# Crust hardening and the undercut front in resist ashing

**Result used.** Let a resist etch isotropically at a fixed, positive local rate $R(\mathbf r)$. A small rate change $\delta R$ changes the arrival time of the front at a point $P$ by

$$\delta T(P)=-\int_{\gamma_0}\frac{\delta R}{R^2}\,ds ,$$

where $\gamma_0$ is the fastest path to $P$ for the original rate, provided that this path is unique. At fixed time the front moves along its normal by $\xi=-R(P)\,\delta T(P)$.

## Problem

Oxygen atoms ash a model resist through a long, narrow slit in an inert cap. In the cross-section, $x$ is the lateral distance from the slit and $z$ the depth below the cap. The slit is the point $(0,0)$, and etching starts there at $t=0$. The removal rate depends on position alone, not on direction, time or the shape of the cavity.

| Quantity | Value |
|---|---|
| Crust thickness $d$ | 100 nm |
| Crust rate $R_c$ (assumed) | 2 nm/s |
| Bulk rate $R_b$, for all $z\ge d$ (assumed) | 6 nm/s |
| Observation point $P=(X,H)$ | $X$ = 400 nm, $H$ = 400 nm |
| Rate loss at the top of the crust $a$ (assumed) | 0.1 nm/s |

Extra hardening changes the crust rate by

$$\delta R(z)=-a\left(1-\frac zd\right),\qquad 0\le z<d,$$

and leaves the bulk unchanged.

1. Find the fastest path to $P$ and the arrival time $T_0$ before the extra hardening.
2. Find the first-order delay at $P$ and the normal shift of the front at time $T_0$.
3. Solve the hardened resist again, without the first-order formula, and compare.
4. Find the uniform increase $b$ of the bulk rate that cancels the delay at $P$ to first order.

## Solution

### 1. The original path

Etching spreads from every point reached at the local rate, so the arrival time is the least travel time over all paths from the slit:

$$T(P)=\min_\gamma\int_\gamma\frac{ds}{R}.$$

Here $R$ depends on $z$ alone. Choose a constant $p$ with $0\le p<1/R_b$. Since $R\le R_b$, the vector

$$\mathbf g=\left(p,\ \sqrt{1/R^2-p^2}\right)$$

is real and has length $1/R$. Its scalar product with a path's unit tangent cannot exceed $1/R$, hence

$$\frac{ds}{R}\ \ge\ p\,dx+\sqrt{\frac1{R^2}-p^2}\;dz .$$

Integrated from the slit to $P$, the right side is the same for every path:

$$\int_\gamma\frac{ds}{R}\ \ge\ pX+\int_0^H\sqrt{\frac1{R^2}-p^2}\;dz .$$

Equality requires the tangent to be parallel to $\mathbf g$ all along the path. If $\theta$ is the angle between the path and the vertical, this means $\sin\theta=pR$. The path ends at $P$ if

$$X=\int_0^H\frac{pR}{\sqrt{1-p^2R^2}}\,dz .$$

The right side grows continuously from zero at $p=0$ to infinity as $p\to1/R_b$. One value of $p$ therefore fits, and the fastest path is unique.

For the original two-layer resist the path consists of two straight segments with

$$\frac{\sin\theta_c}{R_c}=\frac{\sin\theta_b}{R_b}=p,\qquad d\tan\theta_c+(H-d)\tan\theta_b=X .$$

The numerical root gives $\theta_c$ = 15.1° and $\theta_b$ = 51.2°. The path leaves the crust at $x=d\tan\theta_c$ = 26.9 nm. The segment lengths are

- crust: $\ell_c=d/\cos\theta_c$ = 103.6 nm,
- bulk: $\ell_b=(H-d)/\cos\theta_b$ = 478.8 nm.

The arrival time is

$$T_0=\frac{\ell_c}{R_c}+\frac{\ell_b}{R_b},$$

which gives $T_0$ = 131.6 s.

### 2. The ray formula and its numbers

**Change of arrival time.** Write the changed rate as $R_\varepsilon=R+\varepsilon q$, with $q$ bounded and continuous in each layer, and let $T_\varepsilon$ be its arrival time at $P$. The old path $\gamma_0$ is one candidate for the new problem, so

$$T_\varepsilon-T_0\le\int_{\gamma_0}\left(\frac1{R_\varepsilon}-\frac1R\right)ds .$$

Let $\gamma_\varepsilon$ be a path whose new travel time is within $\varepsilon^2$ of $T_\varepsilon$. It is a candidate for the old problem, so

$$T_\varepsilon-T_0\ge\int_{\gamma_\varepsilon}\left(\frac1{R_\varepsilon}-\frac1R\right)ds-\varepsilon^2 .$$

In both integrals the bracket is $-\varepsilon q/R^2+O(\varepsilon^2)$.

As $\varepsilon\to0$, the old travel time of $\gamma_\varepsilon$ tends to $T_0$. Paths of bounded length have convergent subsequences, and the old travel time of the limit path cannot exceed the limit of the travel times. The limit path is thus a fastest path, and by uniqueness it is $\gamma_0$. Since the total time converges and no part can become shorter in the limit than the corresponding straight part of $\gamma_0$, the length in each layer converges too. The two bounds, divided by $\varepsilon$, then share one limit:

$$\left.\frac{dT_\varepsilon}{d\varepsilon}\right|_{0}=-\int_{\gamma_0}\frac{q}{R^2}\,ds .$$

For negative $\varepsilon$ the division exchanges the two bounds and leaves the limit unchanged. Setting $\delta R=\varepsilon q$ gives the formula for $\delta T$. The bending of the path does not enter at first order.

**Shift of the front.** Let $\mathbf n$ be the unit normal of the front at $P$, pointing into the unetched resist, and count $\xi$ positive along $\mathbf n$. The front advances a distance $\xi$ in the time $\xi/R(P)$, so $T_0(P+\xi\mathbf n)=T_0(P)+\xi/R(P)$ to first order. The bounds above also hold for end points that tend to $P$, with the same limit. The new front at the old time $T_0(P)$ therefore satisfies

$$\frac{\xi}{R(P)}+\delta T=0
\quad\Longrightarrow\quad
\xi=R(P)\int_{\gamma_0}\frac{\delta R}{R^2}\,ds .$$

**Numbers.** In the crust $ds=dz/\cos\theta_c$, and in the bulk $\delta R=0$. Hence

$$\delta T=\frac{a}{R_c^2\cos\theta_c}\int_0^d\left(1-\frac zd\right)dz=\frac{a\,\ell_c}{2R_c^2}.$$

The units are (nm/s)·nm/(nm/s)² = s, and the delay is 1.29 s.

The point $P$ lies in the bulk, so the factor in front of the integral is $R_b$:

$$\xi=-R_b\,\delta T=-\frac{R_b}{R_c}\,\frac{a\,\ell_c}{2R_c}.$$

The front lags by 7.77 nm, measured along the normal. This normal has the direction of the ray, at the angle $\theta_b$ to the vertical.

Every bulk point on the same ray has the same lag, because the bulk adds nothing to the integral and $R_b$ is constant. Just above the lower face of the crust the same delay corresponds to a lag of $R_c\,\delta T$ = 2.59 nm. The lag in distance grows by the factor $R_b/R_c$ at the interface, while the delay in time stays the same.

### 3. The hardened resist solved again

The hardened crust has the rate $R(z)=R_c-a(1-z/d)$. The argument of part 1 applies to it unchanged, with $\sin\theta=pR(z)$ along a path that is now curved in the crust. Put $w=pR_c$ and $\eta=a/R_c$. Integrating $dx=\tan\theta\,dz$ and $dt=dz/(R\cos\theta)$ through the crust gives

$$x_c=\frac{d}{\eta w}\left[\sqrt{1-w^2(1-\eta)^2}-\sqrt{1-w^2}\right],$$

$$t_c=\frac{d}{\eta R_c}\ln\frac{1+\sqrt{1-w^2(1-\eta)^2}}{(1-\eta)\left(1+\sqrt{1-w^2}\right)} .$$

The bulk segment is straight, with $\sin\theta_b=wR_b/R_c$.

*Arrival at $P$.* The value of $w$ follows from $x_c+(H-d)\tan\theta_b=X$. The new arrival time is $t_c+(H-d)/(R_b\cos\theta_b)$ = 132.9 s.

*Front at time $T_0$.* A ray with parameter $w$ has travelled the distance $L=R_b(T_0-t_c)$ in the bulk and ends at

$$\left(x_c+L\sin\theta_b,\ d+L\cos\theta_b\right).$$

The new front in the bulk near $P$ consists of these end points. The one that lies on the original normal through $P$ gives the shift.

| Quantity | Ray formula | Solved again |
|---|---|---|
| Delay at $P$ | 1.29 s | 1.34 s |
| Lag along the normal | 7.77 nm | 8.03 nm |

The two lags differ by 3.2 % of the re-solved value. The ray formula gives the smaller delay here.

The plot below shows both delays at $P$ against the rate loss $a$, with $d$ = 100 nm, $R_c$ = 2 nm/s, $R_b$ = 6 nm/s, $X$ = 400 nm and $H$ = 400 nm held fixed. The curves merge at small $a$; as $a$ grows, the re-solved delay bends upward, away from the straight line of the ray formula.

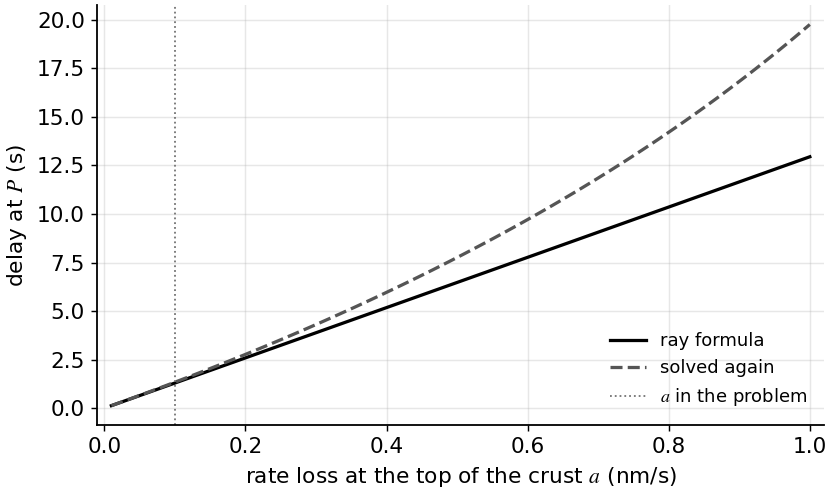

### 4. Compensation by the bulk rate

A uniform increase $b$ of the bulk rate contributes $-b\,\ell_b/R_b^2$ to $\delta T$. The total vanishes to first order if

$$\frac{a\,\ell_c}{2R_c^2}=\frac{b\,\ell_b}{R_b^2}
\quad\Longrightarrow\quad
b=\frac a2\,\frac{\ell_c}{\ell_b}\left(\frac{R_b}{R_c}\right)^2 .$$

This gives $b$ = 0.0973 nm/s, or 1.62 % of the bulk rate.

With both changes in place, the method of part 3 gives an arrival time at $P$ that differs from $T_0$ by 0.062 s. This is less than a tenth of the uncompensated delay.

The compensation holds for $P$ and not for the whole front: $b$ depends on $\ell_c/\ell_b$, and along one ray $\ell_b$ grows with depth while $\ell_c$ stays fixed. To first order, bulk points nearer to the crust on this ray are still reached late, and points beyond $P$ are reached early.

## Answers

- Original arrival time: 131.6 s.
- First-order delay: 1.29 s.
- First-order lag of the front: 7.77 nm along the normal.
- Compensating increase of the bulk rate: 0.0973 nm/s.